# Berry curvature of a massive Dirac valley from two levels

**Student:** Berry curvature belongs to a whole band. How can a $2\times2$ matrix have one?

**Lecturer:** It describes how an eigenvector changes with the wave vector. For a normalised eigenvector $u(\mathbf k)$ our convention is

$$\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle,\qquad \Omega=\partial_xA_y-\partial_yA_x=-2\,\mathrm{Im}\langle\partial_xu|\partial_yu\rangle, \tag{1}$$

where $\partial_x=\partial/\partial k_x$ and $\partial_y=\partial/\partial k_y$. With a single fixed basis state, $u$ is a phase factor, $\mathbf A$ is a gradient and $\Omega$ vanishes. So we need at least two.

As a model of a MoSe₂ monolayer, take two orthonormal, $\mathbf k$-independent states $|1\rangle$ and $|2\rangle$ in each of two valleys $\tau=\pm1$, with

$$H_\tau=at\,(\tau k_x\sigma_x+k_y\sigma_y)+\frac D2\,\sigma_z . \tag{2}$$

The $\sigma_i$ are Pauli matrices, $\mathbf k$ is measured from the valley centre, $a$ is the lattice constant, $t>0$ is a coupling energy and $D>0$ is the gap. The premises are independent electrons, no spin, two levels per valley and a coupling linear in $\mathbf k$.

## The closed solution

**Student:** Then get the curvature from the eigenvectors, without a ready-made formula.

**Lecturer:** Put $\mathbf k=k(\cos\phi,\sin\phi)$, define $k_0=D/(2at)$, and set $\tan\theta=k/k_0$ with $0\le\theta<\pi/2$. Since $\tau k_x+ik_y=\tau k e^{i\tau\phi}$,

$$H_\tau=\varepsilon\begin{pmatrix}\cos\theta&\tau e^{-i\tau\phi}\sin\theta\\ \tau e^{i\tau\phi}\sin\theta&-\cos\theta\end{pmatrix},\qquad \varepsilon=\tfrac12\sqrt{D^2+4a^2t^2k^2}.$$

The conduction band has energy $+\varepsilon$ and the valence band $-\varepsilon$, with eigenvectors

$$u_c=\begin{pmatrix}\cos\frac\theta2\\ \tau e^{i\tau\phi}\sin\frac\theta2\end{pmatrix},\qquad u_v=\begin{pmatrix}-\tau e^{-i\tau\phi}\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

For $u_c$ the radial component of $\mathbf A$ is zero, and the azimuthal one is

$$A_\phi=\frac ik\langle u_c|\partial_\phi u_c\rangle=-\frac\tau k\sin^2\frac\theta2=-\frac{\tau}{2k}(1-\cos\theta).$$

With $\cos\theta=k_0/\sqrt{k_0^2+k^2}$, the curl $k^{-1}\partial_k(kA_\phi)$ gives

$$\Omega_c=-\frac{\tau k_0}{2(k_0^2+k^2)^{3/2}}=-\tau\,\frac{2a^2t^2D}{(D^2+4a^2t^2k^2)^{3/2}}. \tag{3}$$

Its size is greatest at the band edge, $k=0$, where

$$\Omega_c(0)=-\tau\Omega_0,\qquad \Omega_0=\frac1{2k_0^2}=\frac{2a^2t^2}{D^2}. \tag{4}$$

The phase in $u_v$ winds the other way, so $\Omega_v=-\Omega_c$.

## A check with four states

**Student:** I distrust that maximum. At $k=0$ the matrix is diagonal, nothing mixes, and $\phi$ is undefined. Couldn't it come from your polar coordinates, or from the phases you chose?

**Lecturer:** Use a quantity that depends on neither. Take the four points $\phi=0,\pi/2,\pi,3\pi/2$ at radius $k$, the corners of a square of area $2k^2$. Number their conduction states counterclockwise and form

$$\gamma=-\arg\big[\langle u_1|u_2\rangle\langle u_2|u_3\rangle\langle u_3|u_4\rangle\langle u_4|u_1\rangle\big].$$

Each state enters once as a bra and once as a ket, so its arbitrary phase cancels. Across a short step $\delta\mathbf k$ the overlap has the phase $-\mathbf A\cdot\delta\mathbf k$, with $\mathbf A$ taken at the midpoint and a remainder of third order. By Stokes' theorem, $\gamma$ divided by the area therefore tends to $\Omega_c(0)$ as the square shrinks.

All four overlaps equal $\cos^2\frac\theta2+i\tau\sin^2\frac\theta2$, hence

$$\gamma=-4\tau\arctan\!\left(\tan^2\frac\theta2\right). \tag{5}$$

For small $k$, $\theta\simeq k/k_0$ and $\gamma\simeq-\tau k^2/k_0^2$. Dividing by $2k^2$ returns (4). The admixture of $|2\rangle$ vanishes at the band edge, but its first derivatives do not, and those are what enter (1).

## Comparison with the general statement

**Student:** You have solved one convenient matrix. What does the general theory say?

**Lecturer:** Let $H(\mathbf k)$ be any smooth Hermitian matrix with a nondegenerate level $E_n$. Differentiating $H|n\rangle=E_n|n\rangle$ gives, for $m\ne n$,

$$\langle m|\partial_i n\rangle=\frac{\langle m|\partial_iH|n\rangle}{E_n-E_m}.$$

Insert a complete set of eigenstates in (1). The term $m=n$ is real and drops out, leaving

$$\Omega_n=-2\,\mathrm{Im}\sum_{m\ne n}\frac{\langle n|\partial_xH|m\rangle\langle m|\partial_yH|n\rangle}{(E_n-E_m)^2}. \tag{6}$$

In our model the sum has one term. At the band edge its ingredients are $\langle1|\partial_xH|2\rangle=\tau at$, $\langle2|\partial_yH|1\rangle=iat$ and the level spacing $D$. The result is $-2\tau a^2t^2/D^2$, which is (4) again.

**Student:** And away from the edge?

**Lecturer:** Write $H=\mathbf d\cdot\boldsymbol\sigma$. The projectors on the two bands are $P_\pm=\frac12(1\pm\hat{\mathbf d}\cdot\boldsymbol\sigma)$, with $\hat{\mathbf d}=\mathbf d/|\mathbf d|$. The numerator in (6) becomes $\mathrm{Tr}(P_+\,\partial_xH\,P_-\,\partial_yH)$, and the Pauli algebra gives its imaginary part as $\hat{\mathbf d}\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)$. The spacing is $2|\mathbf d|$, so

$$\Omega_c=-\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{2|\mathbf d|^3}.$$

For $\mathbf d=(\tau atk_x,\,atk_y,\,D/2)$ the triple product is $\tau a^2t^2D/2$ and $|\mathbf d|=\varepsilon$. This reproduces (3) at every $k$.

**Student:** But a third level would add a term to (6).

**Lecturer:** It would. Add a state $|3\rangle$ at energy $D/2-\Delta$, with $\Delta>0$, coupled by $\langle3|H|1\rangle=at'(\tau k_x-ik_y)$ with real $t'$. The coupling vanishes at $k=0$, so the band-edge states are unchanged, and (6) gives

$$\Omega_c(0)=-2\tau a^2\left(\frac{t^2}{D^2}-\frac{t'^2}{\Delta^2}\right).$$

The size $2a^2t^2/D^2$ thus rests on the two-level premise.

**Student:** Does the sign reversal between the valleys rest on it too?

**Lecturer:** No, that follows from time reversal. Both models obey $H_{-\tau}(\mathbf k)=H_\tau(-\mathbf k)^*$, so we may choose $u_{-\tau}(\mathbf k)=u_\tau(-\mathbf k)^*$. In (1), the two minus signs from differentiating at $-\mathbf k$ cancel, while complex conjugation reverses the imaginary part. Therefore

$$\Omega_{-\tau}(\mathbf k)=-\Omega_\tau(-\mathbf k)$$

for a nondegenerate band of any model with this symmetry.

## Numbers

**Student:** For MoSe₂, can I set $D$ equal to the compiled gap of 1.09 eV (Li 2013)?

**Lecturer:** That is the indirect gap of the bulk solid, whereas $D$ separates two monolayer levels at the same wave vector. We take assumed values instead, $D$ = 1.5 eV and $t$ = 1.0 eV. For $a$ we use the compiled value for bulk 2H-MoSe₂ at 300 K, 3.289 Å (arXiv:1605.07067), and assume that it carries over to the monolayer. The results are therefore the model's.

They are $k_0$ = 0.228 Å⁻¹ and a band-edge curvature of size $\Omega_0$ = 9.62 Å². For the valley $\tau=+1$:

| $k/k_0$ | $k$ (Å⁻¹) | $\varepsilon-D/2$ (eV) | $\Omega_c$ from (3) (Å²) | $\Omega_c$ from (6) (Å²) |
|---|---|---|---|---|
| 0 | 0 | 0 | −9.62 | −9.62 |
| 1/2 | 0.114 | 0.0885 | −6.88 | −6.88 |
| 1 | 0.228 | 0.311 | −3.40 | −3.40 |
| 2 | 0.456 | 0.927 | −0.860 | −0.860 |

For $\tau=-1$ the last two columns change sign. The four-state formula (5) at $k=k_0/10$ gives $\gamma/(2k^2)$ = −9.57 Å² for $\tau=+1$, within one percent of the band-edge value.

The curvatures of the two valleys are mirror images, largest at the band edge and down to 35 percent of that size at $k=k_0$. The curves show $\Omega_c$ from (3) against $k$ for $D$ = 1.5 eV, $t$ = 1.0 eV and $a$ = 3.289 Å. The points, the tabulated values from the general formula (6), lie on the curve for $\tau=+1$.

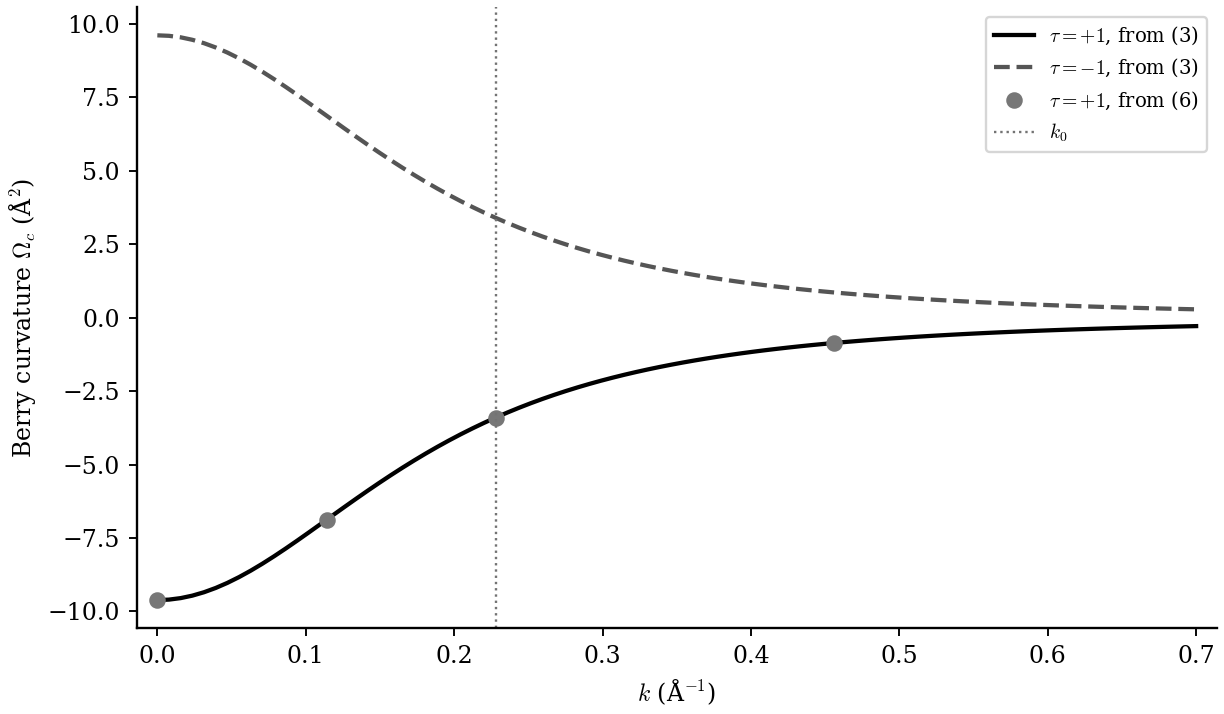

**Student:** The two valleys have the same energies and their curvatures add to zero. What is left to tell them apart?

**Lecturer:** Their motion in an electric field. Take a wave packet of charge $-e$ confined to the conduction band, with no magnetic field. To first order in a uniform in-plane field $\boldsymbol{\mathcal E}$, the semiclassical equation of motion is

$$\mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon+\frac e\hbar\,\boldsymbol{\mathcal E}\times\Omega_c\hat{\mathbf z}.$$

At the band edge the first term vanishes. For a field along $+x$, the second gives

$$v_y=-\frac{e\mathcal E}{\hbar}\,\Omega_c(0)=\tau\,\frac{e\mathcal E}{\hbar}\,\frac{2a^2t^2}{D^2}.$$

In a field of 1.0 × 10⁴ V/cm, a band-edge electron of the model moves sideways at 146 m/s, towards $+y$ in the valley $\tau=+1$ and towards $-y$ in the valley $\tau=-1$.